# Surface heating in diffusion-limited exothermic etching

**Claim.** A wafer with an insulated back is etched exothermically under transport control. When both the acid layer and the thermal layer lie in the linear part of a laminar wall flow, the surface is warmer than the bulk liquid by

$$
\Delta T=\frac{(-\Delta H)\,c_b}{\rho c_p}\left(\frac{D}{\alpha}\right)^{2/3}.
$$

Here $\Delta H$ is the reaction enthalpy **per mole of etchant consumed**, negative for an exothermic reaction. The flow speed cancels.

## 1. Premises and conventions

Coordinates: $x$ runs along the wafer from its leading edge, $0<x<L$; $y$ points from the surface into the liquid. The problem is steady and two-dimensional.

1. **Flow.** Within both layers the velocity is linear in $y$, with wall shear rate $\beta(x)>0$. Incompressibility and no penetration at the wall then fix the normal component:
$$
u=\beta y,\qquad v=-\tfrac12\beta' y^2 .
$$
Surface recession, flow through the wall caused by the reaction, buoyancy and bubbles are left out of the model. Hydrogen leaves in dissolved form.
2. **Transport.** The etchant is one dissolved species with constant effective diffusivity $D$. The liquid has constant $\rho c_p$ and thermal diffusivity $\alpha=\lambda/(\rho c_p)$, where $\lambda$ is its thermal conductivity. Diffusion and conduction along $x$ in the liquid are omitted, as are viscous heating and the enthalpy carried by interdiffusion.
3. **Inlet and bulk.** $c=c_b$ and $T=T_b$ at $x=0$, $y>0$, and also for $y\to\infty$.
4. **Transport control.** $c=0$ at $y=0$ along the whole wafer.
5. **Heat release.** All reaction heat appears at the surface. Write $H=-\Delta H>0$, a constant.
6. **Wafer.** It is a thin sheet with insulated back and edges, and with constant in-plane thermal conductance $K\ge0$ (conductivity times thickness).

Let $J(x)=D\,\partial_y c|_{y=0}$ be the etchant consumption per area and time. With $T_s(x)$ the surface temperature, the heat balance of the sheet is

$$
HJ+K T_s''=-\lambda\,\partial_yT|_{y=0}. \tag{1}
$$

The left side is the heat released plus the net heat conducted in along the sheet. The right side is the heat passed to the liquid.

## 2. The acid layer

The concentration obeys

$$
\beta y\,\partial_x c-\tfrac12\beta'y^2\,\partial_y c=D\,\partial_y^2c. \tag{2}
$$

Try $c=c_bF(\eta)$ with $\eta=y/\delta(x)$. Then

$$
\partial_xc=-c_b\frac{\eta\delta'}{\delta}F',\qquad
\partial_yc=\frac{c_b}{\delta}F',\qquad
\partial_y^2c=\frac{c_b}{\delta^2}F''.
$$

Insert these into (2) and put $y=\eta\delta$:

$$
F''+\frac{\delta^2}{D}\left(\beta\delta'+\tfrac12\beta'\delta\right)\eta^2F'=0 .
$$

This is an ordinary differential equation if the factor in front of $\eta^2F'$ is constant. Choosing the constant 3 fixes the scale of $\delta$:

$$
\delta^2\left(\beta\delta'+\tfrac12\beta'\delta\right)=3D. \tag{3}
$$

To integrate (3), differentiate $\beta^{3/2}\delta^3$:

$$
\frac{d}{dx}\left(\beta^{3/2}\delta^3\right)
=3\beta^{1/2}\,\delta^2\left(\beta\delta'+\tfrac12\beta'\delta\right)
=9D\beta^{1/2}.
$$

The layer starts at the leading edge, so $\beta^{3/2}\delta^3\to0$ for $x\to0$. Hence

$$
\delta_c^3=9D\,g(x),\qquad
g(x)=\beta^{-3/2}\int_0^x\beta(x')^{1/2}\,dx'. \tag{4}
$$

The function $g$ contains the flow and no property of the diffusing quantity.

The remaining equation is $F''+3\eta^2F'=0$, so $F'\propto e^{-\eta^3}$. With $F(0)=0$ and $F(\infty)=1$,

$$
F(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-s^3}\,ds,
\qquad \int_0^\infty e^{-s^3}ds=\Gamma(4/3).
$$

Since $F'(0)=1/\Gamma(4/3)$, the consumption is

$$
J(x)=\frac{D\,c_b}{\Gamma(4/3)\,\delta_c(x)}. \tag{5}
$$

## 3. The thermal layer

The temperature obeys (2) with $c\to T$ and $D\to\alpha$. Its wall condition is the flux balance (1), not a given temperature. Try a surface that is uniformly warmer than the bulk by $\Delta T$:

$$
T=T_b+\Delta T\,[1-F(y/\delta_T)],\qquad \delta_T^3=9\alpha\,g(x).
$$

This satisfies the inlet and bulk conditions. The heat flux into the liquid is

$$
q(x)=-\lambda\,\partial_yT|_{y=0}
=\frac{\lambda\,\Delta T}{\Gamma(4/3)\,\delta_T(x)}. \tag{6}
$$

The same $g(x)$ sits in both thicknesses, so their ratio does not depend on position or flow:

$$
\frac{\delta_T}{\delta_c}=\left(\frac{\alpha}{D}\right)^{1/3}. \tag{7}
$$

## 4. The heat balance

For a uniform surface temperature $T_s''=0$, and (1) becomes $HJ=q$. Insert (5) and (6):

$$
\frac{H D c_b}{\Gamma(4/3)\delta_c}
=\frac{\rho c_p\,\alpha\,\Delta T}{\Gamma(4/3)\delta_T}.
$$

Solve for $\Delta T$ and use (7):

$$
\Delta T=\frac{Hc_b}{\rho c_p}\,\frac{D}{\alpha}\,\frac{\delta_T}{\delta_c}
=\frac{Hc_b}{\rho c_p}\,\frac D\alpha\left(\frac\alpha D\right)^{1/3},
$$

$$
\boxed{\;\Delta T=\frac{(-\Delta H)\,c_b}{\rho c_p}\left(\frac D\alpha\right)^{2/3}\;} \tag{8}
$$

The right side does not depend on $x$. The trial of a uniform surface temperature therefore satisfies (1) at every point, for any $K$. The insulated edges are satisfied too, because $T_s'=0$.

## 5. No second solution

Let $w$ be the difference of two temperature solutions. Consider fields for which the integrals below exist and the boundary terms at large $y$ vanish. Then $w=0$ at the inlet. The heat release cancels in the difference of the two balances (1), which leaves $Kw_s''=-\lambda\,\partial_yw|_{y=0}$, where $w_s$ is $w$ at the surface.

Multiply the transport equation for $w$ by $w$ and integrate over the liquid above the wafer. Incompressibility turns the convective terms into a flux through the boundary. Integration by parts in $y$, and in $x$ along the insulated sheet, gives

$$
\int_0^\infty \tfrac12\beta y\,w^2\Big|_{x=L}dy
+\alpha\int_0^L\!\!\int_0^\infty(\partial_yw)^2\,dy\,dx
+\frac{K}{\rho c_p}\int_0^L(w_s')^2\,dx=0 .
$$

No term is negative, so each is zero. Thus $\partial_yw=0$, and since $w\to0$ far from the wall, $w=0$. For the concentration the same argument holds with $w_s=0$ in place of the sheet balance. Equation (8) is the solution within this class.

## 6. Check by a balance on the stream

The heat carried past position $x$ must equal $H$ times the etchant missing from the stream there:

$$
\rho c_p\int_0^\infty u\,(T-T_b)\,dy
=H\int_0^\infty u\,(c_b-c)\,dy .
$$

Both integrals contain the same number,

$$
m=\int_0^\infty\eta\,[1-F(\eta)]\,d\eta
=\frac12\int_0^\infty\eta^2F'\,d\eta
=\frac{1}{6\,\Gamma(4/3)} .
$$

The balance becomes $\rho c_p\,\beta\delta_T^2\,\Delta T\,m=H\beta\delta_c^2\,c_b\,m$, so

$$
\Delta T=\frac{Hc_b}{\rho c_p}\left(\frac{\delta_c}{\delta_T}\right)^2
=\frac{Hc_b}{\rho c_p}\left(\frac D\alpha\right)^{2/3},
$$

in agreement with (8).

## 7. Reading the result

- **Flow speed.** Replace $\beta$ by $s\beta$ with a constant $s>0$. By (4), both thicknesses change by $s^{-1/3}$, and both $J$ and $q$ by $s^{1/3}$. Faster flow brings more acid and removes more heat by the same factor.
- **Closed-volume scale.** If all etchant in a closed, insulated volume of the same liquid reacted, and the liquid alone took up the heat, the rise would be $\Delta T_{ad}=Hc_b/(\rho c_p)$. The surface rise is the fraction $(D/\alpha)^{2/3}$ of it.
- **Equal films.** Setting $\delta_T=\delta_c$ would give $\Delta T_{ad}\,D/\alpha$. This differs from (8) by the factor $(D/\alpha)^{1/3}$, which is the ratio of the two layer thicknesses.
- **Basis of the enthalpy.** If one mole of solid consumes $\nu$ moles of etchant and releases $Q$, then $H=Q/\nu$.

## 8. Illustration: aluminium in strong hydrochloric acid

Take an aluminium film on an insulated wafer, with the reaction

$$
\mathrm{Al}+3\,\mathrm{HCl}\rightarrow\mathrm{AlCl_3}+\tfrac32\,\mathrm{H_2},
$$

the chloride and the hydrogen being dissolved. Here $\nu=3$. All premises of section 1 are imposed, so the numbers belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Acid concentration $c_b$ | 6000 mol/m³ | given |
| Bulk temperature $T_b$ | 298 K | given |
| Heat release $Q$ per mole of Al | 540 kJ/mol | assumed |
| Acid diffusivity $D$ | 3 × 10⁻⁹ m²/s | assumed |
| Thermal diffusivity $\alpha$ | 1.5 × 10⁻⁷ m²/s | assumed |
| Heat capacity per volume $\rho c_p$ | 3.2 × 10⁶ J/(m³ K) | assumed |

**Step 1.** Heat per mole of HCl: $H=Q/3$ = 180 kJ/mol.

**Step 2.** Closed-volume scale: $\Delta T_{ad}=Hc_b/(\rho c_p)$ = 338 K.

**Step 3.** Transport factor: $(D/\alpha)^{2/3}$ = 0.0737.

**Step 4.** Surface heating: $\Delta T$ = 24.9 K, hence a surface temperature of 323 K.

To see the flow cancel, take two uniform shear rates and evaluate the layers at $x$ = 1 cm. For uniform $\beta$, (4) gives $g=x/\beta$.

| | Slow flow | Fast flow |
|---|---:|---:|
| $\beta$ (1/s) | 100 | 800 |
| $\delta_c$ (µm) | 139 | 69.6 |
| $\delta_T$ (µm) | 513 | 256 |
| $J$ (mol m⁻² s⁻¹) | 0.145 | 0.290 |
| $HJ=q$ (W/cm²) | 2.61 | 5.21 |
| $\Delta T=q\,\Gamma(4/3)\,\delta_T/\lambda$ (K) | 24.9 | 24.9 |

The shear rate rises eightfold and the acid consumption doubles. The heat flux doubles with it, the thermal layer halves, and the surface stays at the same temperature.

Both temperature profiles start from the same surface rise of 24.9 K, but in the fast flow the warm layer is thinner and the profile at the wall steeper. The curves show $T-T_b$ against the distance $y$ from the surface at $x$ = 1 cm, for the shear rates 100 and 800 1/s, with the acid and liquid data of the first table held fixed.

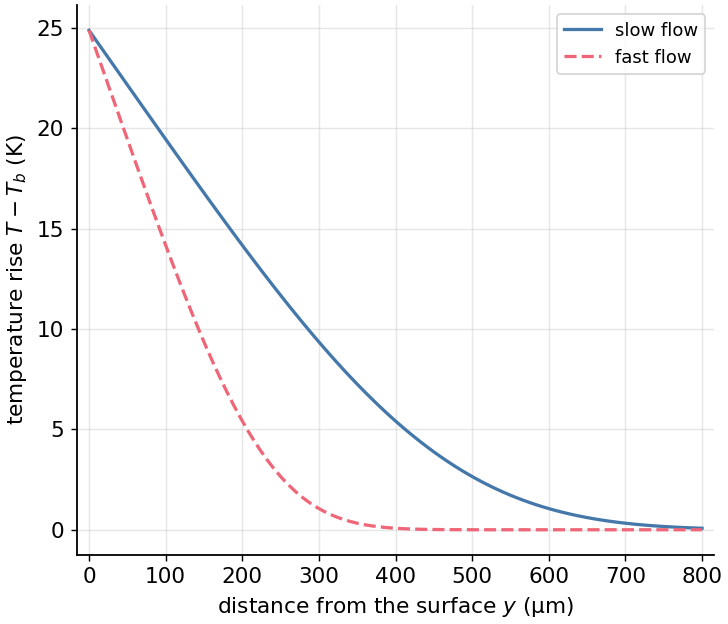

